# Why do unoccupied Kohn–Sham levels give excitation energies without an electron–hole attraction?

## Question

Take a two-electron ion of nuclear charge $Z$ and the Kohn–Sham potential that reproduces its ground-state density. If I promote an electron from the occupied orbital $i$ to an empty orbital $a$, I expect to pay $\varepsilon_a-\varepsilon_i$ and to get back an electron–hole attraction $J_{ia}$. Yet the formula I want to prove is $\omega=\varepsilon_a-\varepsilon_i\pm K_{ia}$, with no $J_{ia}$ in it.

Where has that term gone? Can the formula be derived in two independent ways, and what does it give as $a$ approaches the ionisation threshold?

## Answer

The attraction is already contained in $\varepsilon_a$. Occupied and empty orbitals are eigenfunctions of one local potential. To first order in the interaction, that potential is the field of the nucleus and of $N-1=1$ electron, which is the electrostatic field the promoted electron feels. I derive this first from stationary perturbation theory at fixed density, then from the poles of the time-dependent response at fixed nuclear charge.

### Conventions and result

Use Hartree atomic units and the nonrelativistic Hamiltonian with a fixed point nucleus,

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac Zr .$$

Let the ground state be a bound, nondegenerate singlet with spherical density $\rho$. The Kohn–Sham system has one doubly occupied orbital, $\varphi_i=\sqrt{\rho/2}$. Solving its Schrödinger equation for the potential gives

$$v_s=\varepsilon_i+\frac{\nabla^2\varphi_i}{2\varphi_i},\tag{1}$$

with the constant fixed by $v_s\to0$ at infinity. The other eigenfunctions $\varphi_b$ of $h_s=-\tfrac12\nabla^2+v_s$ are chosen real, and their gaps are $\Delta_b=\varepsilon_b-\varepsilon_i>0$. Sums over $b$ or $c$ exclude $i$ and include the continuum. The label $a$ denotes a bound empty orbital.

Write the Coulomb potential of a distribution $f$ as

$$V[f](\mathbf r)=\int\frac{f(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' ,$$

and let $v_i=V[\varphi_i^2]$ be the potential of one electron in the occupied orbital. The Coulomb and exchange integrals are

$$J_{ia}=\int\varphi_a^2\,v_i\,d^3r,\qquad K_{ia}=\int\varphi_i\varphi_a\,V[\varphi_i\varphi_a]\,d^3r .$$

The result to be proved is that, to first order in the interaction,

$$\boxed{\;\omega_\pm=\varepsilon_a-\varepsilon_i\pm K_{ia}\;}\tag{2}$$

with the upper sign for the singlet and the lower sign for the triplet. As the electrostatic self-energy integral of a real distribution, $K_{ia}$ is positive. At this order the triplet therefore lies $2K_{ia}$ below the singlet, and the Kohn–Sham gap is their mean.

### Route 1: Görling–Levy perturbation theory at fixed density

**The path.** Scale the interaction by $\lambda$ and choose a local potential $v_\lambda$ that keeps the ground-state density equal to $\rho$:

$$H_\lambda=\sum_{j=1,2}\left[-\tfrac12\nabla_j^2+v_\lambda(\mathbf r_j)\right]+\frac{\lambda}{r_{12}} .$$

Then $v_0=v_s$ and $v_1=-Z/r$. Expanding $v_\lambda=v_s-\lambda u+O(\lambda^2)$ gives

$$H_\lambda=H_0+\lambda W+O(\lambda^2),\qquad W=\frac1{r_{12}}-u(\mathbf r_1)-u(\mathbf r_2).$$

The spatial ground state and singly excited states of $H_0$ are

$$\Phi_0=\varphi_i(1)\varphi_i(2),\qquad \Phi_b^\pm=\frac{\varphi_i(1)\varphi_b(2)\pm\varphi_b(1)\varphi_i(2)}{\sqrt2}.$$

The symmetric function belongs to the singlet and the antisymmetric one to the triplet. Both lie $\Delta_b$ above $\Phi_0$.

**Finding $u$.** The density operator is a symmetric one-body operator, so the excited states it connects to $\Phi_0$ are the $\Phi_b^+$. The matrix elements needed are

$$\langle\Phi_0|\hat\rho(\mathbf r)|\Phi_b^+\rangle=\sqrt2\,\varphi_i\varphi_b,\qquad \langle\Phi_b^+|W|\Phi_0\rangle=\sqrt2\,\langle b|v_i-u|i\rangle .$$

The first-order change of the density, which must vanish along the path, is

$$\delta\rho=-4\lambda\sum_b\frac{\varphi_i\varphi_b\,\langle b|v_i-u|i\rangle}{\Delta_b}=0 .$$

Multiply by $v_i-u$ and integrate:

$$\sum_b\frac{\langle b|v_i-u|i\rangle^2}{\Delta_b}=0 .$$

No term is negative, so each vanishes. Hence $(v_i-u)\varphi_i$ is proportional to $\varphi_i$, and since $\varphi_i$ has no nodes, $v_i-u$ is a constant. A constant cancels from excitation energies, so set

$$u=v_i.\tag{3}$$

At $\lambda=1$ the first-order Kohn–Sham potential is thus $-Z/r+v_i$, for every orbital. Split $u$ into the Hartree potential $v_H=V[\rho]=2v_i$ and the exchange potential $v_x=u-v_H$. Then $v_x=-v_i$: exchange removes the field of one of the two electrons.

**The energies.** $W$ conserves spin, parity and orbital angular momentum. The radial levels of a given angular momentum in $v_s$ are nondegenerate, so no two singly excited bound states of the same symmetry have the same energy. Assume that no doubly excited state of that symmetry coincides with $\Phi_a^\pm$. The first-order energy coefficients are then expectation values:

$$E_0^{(1)}=J_{ii}-2\langle i|u|i\rangle,$$

$$E_{a\pm}^{(1)}=J_{ia}\pm K_{ia}-\langle i|u|i\rangle-\langle a|u|a\rangle .$$

Subtract them, keeping the two parts of $u$ separate:

$$E_{a\pm}^{(1)}-E_0^{(1)}=\underbrace{J_{ii}-J_{ia}\pm K_{ia}}_{1/r_{12}\text{ and }v_H}+\underbrace{J_{ia}-J_{ii}}_{v_x}=\pm K_{ia}.\tag{4}$$

The first group contains your attraction $-J_{ia}$, and the exchange potential cancels it. The excitation energy along the path is $\Delta_a\pm\lambda K_{ia}+O(\lambda^2)$. Truncating at first order and setting $\lambda=1$ gives (2).

### Route 2: poles of the spin-density response

Now keep the nuclear potential fixed and take the interaction to be $\lambda/r_{12}$. The density and the Kohn–Sham quantities depend on $\lambda$ in this route.

A state with one spin-up and one spin-down electron is described by a function $\Psi(\mathbf r_1,\mathbf r_2)$, with $\mathbf r_1$ the position of the spin-up electron. Its symmetric part is a singlet and its antisymmetric part a triplet. Apply a weak field $\delta v_\uparrow(\mathbf r_1,t)+\delta v_\downarrow(\mathbf r_2,t)$. For $\delta v_\downarrow=\delta v_\uparrow$ the perturbation is symmetric, and the poles of the linear response are singlet excitation energies. For $\delta v_\downarrow=-\delta v_\uparrow$ it is antisymmetric, and they are triplet excitation energies.

**Equations for the spin densities.** Let two normalised orbitals obey

$$\begin{aligned}\mathrm i\,\partial_tp&=\left(h+\delta v_\uparrow+\lambda V[|q|^2]\right)p,\\ \mathrm i\,\partial_tq&=\left(h+\delta v_\downarrow+\lambda V[|p|^2]\right)q.\end{aligned}\tag{5}$$

To show that $|p|^2$ and $|q|^2$ are the true spin densities through first order in $\lambda$, define

$$\bar J(t)=\int|p|^2\,V[|q|^2]\,d^3r,\qquad \Psi_0=e^{\mathrm i\lambda\int^t\bar J\,dt'}\,p(\mathbf r_1)\,q(\mathbf r_2).$$

Inserting this product into the Schrödinger equation with the full driven Hamiltonian $H(t)$ leaves a residual:

$$\left[\mathrm i\,\partial_t-H(t)\right]\Psi_0=-\lambda Q\Psi_0,$$

$$Q=\frac1{r_{12}}-V[|q|^2](\mathbf r_1)-V[|p|^2](\mathbf r_2)+\bar J .$$

The average of $Q$ over $\mathbf r_1$ with weight $|p|^2$ vanishes, and so does its average over $\mathbf r_2$ with weight $|q|^2$. In $Q\Psi_0$, therefore, electron 1 is orthogonal to $p$ and electron 2 is orthogonal to $q$.

The first-order correction to $\Psi_0$ is driven by this source and propagates under the noninteracting evolution. That evolution is unitary for each electron separately and carries $p$ and $q$ at zeroth order, so it preserves both orthogonalities. The correction to the initial ground state has them too, because it is the noninteracting resolvent acting on the same kind of source.

A one-body operator cannot connect $pq$ to a function that is orthogonal in both coordinates. The correction thus leaves the spin densities unchanged at first order. Since the potentials in (5) are local, (5) is the time-dependent Kohn–Sham system to this order.

Without the field, both orbitals reduce to $\varphi_i e^{-\mathrm i\varepsilon_it}$, and

$$v_s=-\frac Zr+\lambda v_i+O(\lambda^2).\tag{6}$$

This recovers the field of one electron without using (3).

**Linearisation.** Write

$$p=e^{-\mathrm i\varepsilon_it}\Big[\varphi_i+\sum_b\varphi_b\left(X_{b\uparrow}e^{-\mathrm i\omega t}+Y_{b\uparrow}^*e^{\mathrm i\omega t}\right)\Big],$$

and likewise $q$ with spin down. A first-order component along $\varphi_i$ is a phase and does not affect the density. With $P=X+Y$, the density change of spin $\sigma$ is $\sum_b\varphi_i\varphi_bP_{b\sigma}e^{-\mathrm i\omega t}$ plus its complex conjugate. Define

$$M_{bc}=\int\varphi_i\varphi_b\,V[\varphi_i\varphi_c]\,d^3r,\qquad M_{aa}=K_{ia}.$$

The poles are the frequencies at which the linearised equations (5) have a solution without a driving field. Projection on $\varphi_b$ gives

$$\begin{aligned}(\omega-\Delta_b)X_{b\uparrow}&=\lambda\sum_cM_{bc}P_{c\downarrow},\\ -(\omega+\Delta_b)Y_{b\uparrow}&=\lambda\sum_cM_{bc}P_{c\downarrow},\end{aligned}$$

together with the same pair with the spins exchanged. No $J_{ia}$ occurs in the coupling, because each electron responds to the other's density change, which is built from the products $\varphi_i\varphi_b$.

Solve for $X$ and $Y$ and add:

$$(\omega^2-\Delta_b^2)P_{b\uparrow}=2\lambda\Delta_b\sum_cM_{bc}P_{c\downarrow}.$$

Singlets have $P_\downarrow=P_\uparrow$ and triplets have $P_\downarrow=-P_\uparrow$. The substitution $P_{b\uparrow}=\sqrt{\Delta_b}\,F_b$ gives the symmetric eigenvalue problem

$$\sum_c\left[\Delta_b^2\,\delta_{bc}\pm2\lambda\sqrt{\Delta_b\Delta_c}\,M_{bc}\right]F_c=\omega^2F_b .\tag{7}$$

The matrix is block diagonal in the angular quantum numbers. Within a block the bound gaps remain distinct as $\lambda\to0$, so the off-diagonal elements enter at second order. Therefore

$$\omega_\pm^2=\Delta_a^2\pm2\lambda\Delta_aK_{ia}+O(\lambda^2),\qquad \omega_\pm=\Delta_a\pm\lambda K_{ia}+O(\lambda^2).\tag{8}$$

**Identifying the poles.** In one angular-momentum channel, a term $A(\lambda)/[\omega-\Omega(\lambda)]$ of the true response contributes at first order the double pole

$$\frac{\lambda A(0)\,\Omega'(0)}{[\omega-\Omega(0)]^2}.$$

The residue $A(0)$ is built from the transition density $\varphi_i\varphi_a$, which is not identically zero. Two responses that agree through first order therefore have the same $\Omega'(0)$. So (8) gives the true excitation energies through first order, and at $\lambda=1$ it is (2).

### The Rydberg limit

Let $I$ be the ionisation energy, with the remaining ion in its $1s$ state. The asymptotic law for the ground-state density then reads

$$\sqrt\rho\propto r^\beta e^{-\kappa r}\left[1+O(1/r)\right],\qquad \kappa=\sqrt{2I},\qquad \beta=\frac{Z-1}{\kappa}-1 .$$

Assume that this expansion may be differentiated twice. Equation (1) gives

$$v_s=\varepsilon_i+\frac{\kappa^2}2-\frac{\kappa(\beta+1)}r+O(r^{-2}).$$

Since $v_s$ vanishes at infinity,

$$\varepsilon_i=-I,\qquad v_s\to-\frac{Z-1}r .\tag{9}$$

With $v_H\to2/r$, the exchange–correlation potential $v_s+Z/r-v_H$ has the tail $-1/r$. For $Z>1$ the total tail in (9) is attractive and supports, for each angular momentum, infinitely many bound levels accumulating at zero. Along such a series $\Delta_a\to I$. For $\mathrm H^-$ the Coulomb tail vanishes, and this argument gives no series.

The splitting closes along the series. $K_{ia}$ is a diagonal element of the operator with kernel $\varphi_i(\mathbf r)\varphi_i(\mathbf r')/|\mathbf r-\mathbf r'|$, so Bessel's inequality gives

$$\sum_aK_{ia}^2\le\iint\frac{\varphi_i^2(\mathbf r)\,\varphi_i^2(\mathbf r')}{|\mathbf r-\mathbf r'|^2}\,d^3r\,d^3r' .$$

The integral is finite because $\varphi_i$ is bounded and normalised and the singularity is integrable in three dimensions. Hence $K_{ia}\to0$, and both branches of (2) converge to $I$.

### Hydrogenic values

Measuring lengths in units of $1/Z$ turns the Hamiltonian of Route 2 into $Z^2$ times one with unit nuclear charge and coupling $\lambda/Z$. An energy term of order $k$ thus scales as $Z^{2-k}$. At $\lambda=1$, hydrogenic orbitals suffice in $J_{ia}$ and $K_{ia}$ to give all terms through order $Z$.

With normalised hydrogenic radial functions $R_{nl}$, and $R_{10}=2Z^{3/2}e^{-Zr}$,

$$v_i=\frac1r-\left(Z+\frac1r\right)e^{-2Zr},\qquad J_{ii}=\frac58Z .$$

For $a=nl$, the multipole expansion of $1/r_{12}$ gives

$$J_{ia}=\int_0^\infty R_{nl}^2\,v_i\,r^2\,dr,$$

$$K_{ia}=\frac2{2l+1}\int_0^\infty dr\,r^{1-l}R_{10}(r)R_{nl}(r)\int_0^r ds\,s^{l+2}R_{10}(s)R_{nl}(s).$$

Both are proportional to $Z$. First-order perturbation theory in the potential (6) gives $\varepsilon_a=-Z^2/(2n^2)+J_{ia}$ and $\varepsilon_i=-Z^2/2+5Z/8$, so at fixed $n$

$$\omega_\pm=\underbrace{\frac{Z^2}2\left(1-\frac1{n^2}\right)-\frac58Z+J_{ia}}_{\Delta_a}\pm K_{ia}+O(Z^0).\tag{10}$$

The table lists the integrals for general $Z$ and the truncated expansion (10) for $\mathrm{Li}^+$ ($Z$ = 3), all in hartree.

| $a$ | $J_{ia}/Z$ | $K_{ia}/Z$ | $\Delta_a$ | triplet $\omega_-$ | singlet $\omega_+$ |
|---|---|---|---|---|---|
| $2s$ | 0.20988 | 0.02195 | 2.130 | 2.064 | 2.195 |
| $2p$ | 0.24280 | 0.01707 | 2.228 | 2.177 | 2.280 |
| $3s$ | 0.09949 | 0.00577 | 2.423 | 2.406 | 2.441 |
| $3p$ | 0.10883 | 0.00453 | 2.451 | 2.438 | 2.465 |

To the same order the series limit is $I=Z^2/2-5Z/8$, which for $\mathrm{Li}^+$ is 2.625 hartree.

The excitation energy for $a=2s$, taken from the truncated expansion (10) and divided by $Z^2$, is plotted against $Z$; the omitted terms matter most at small $Z$. The singlet and triplet lie symmetrically about the Kohn–Sham gap, and all three approach the noninteracting value $3/8$ as $Z$ grows. Subtracting $J_{ia}$ from the gap would count the attraction twice and put the level well below both branches, since $J_{ia}$ is 9.6 times $K_{ia}$ for this orbital.

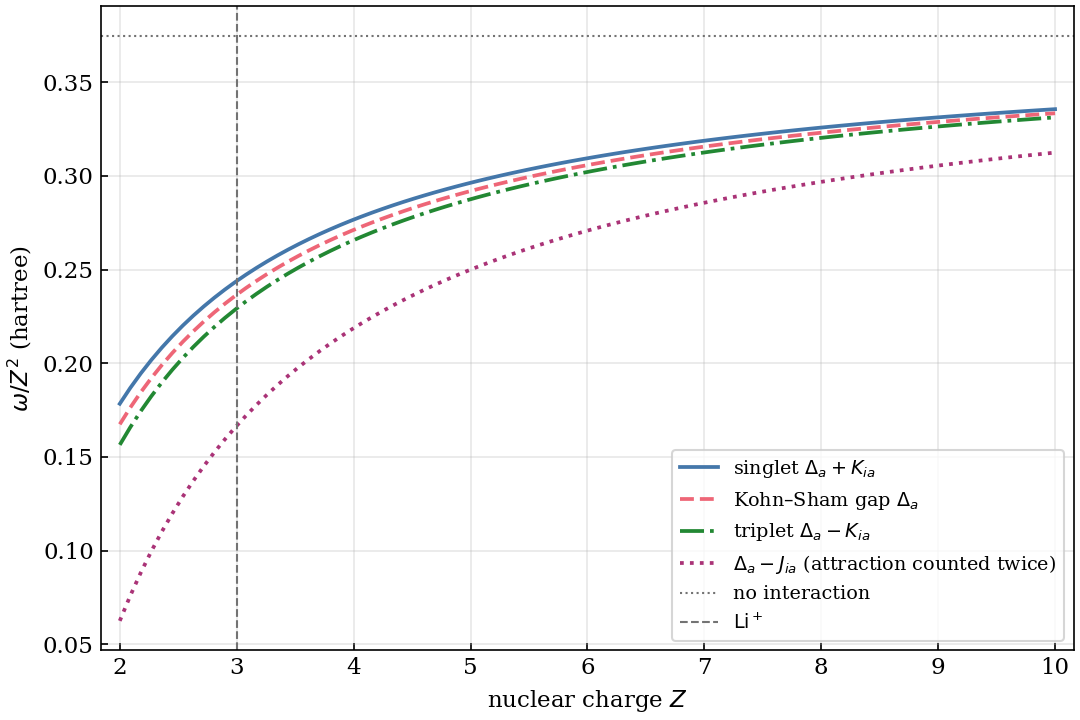

### What each route assumes

**Both routes** use a spin-independent Hamiltonian, a nondegenerate two-electron singlet ground state and a bound orbital $a$. The single occupied spatial orbital is what makes the first-order potential equal to $v_i$. Both stop at first order in the interaction.

**Route 1** assumes that:

- a local potential $v_\lambda$ holding the density fixed exists for $0\le\lambda\le1$, and that it and the states can be expanded about $\lambda=0$;
- the level $\Phi_a^\pm$ is not degenerate with a doubly excited state of the same symmetry;
- this level can be followed continuously to the physical state at $\lambda=1$.

It uses the orbitals of the true density at the given $Z$ and needs no time dependence. It supplies no bound on the remainder at $\lambda=1$.

**Route 2** assumes that:

- the system starts in its ground state and responds linearly to a spin-dependent field;
- the driven state and the poles and residues of the response can be expanded in $\lambda$ at fixed nuclear charge.

It needs no path of constant density. It also needs no separate premise about double excitations: at $\lambda=0$ they lie at or above $-Z^2/4$, while the singly excited bound states lie below $-Z^2/2$. Its expansion parameter is $\lambda/Z$, so it establishes (2) for a fixed orbital $a$ at large $Z$, with a remainder of order $Z^0$.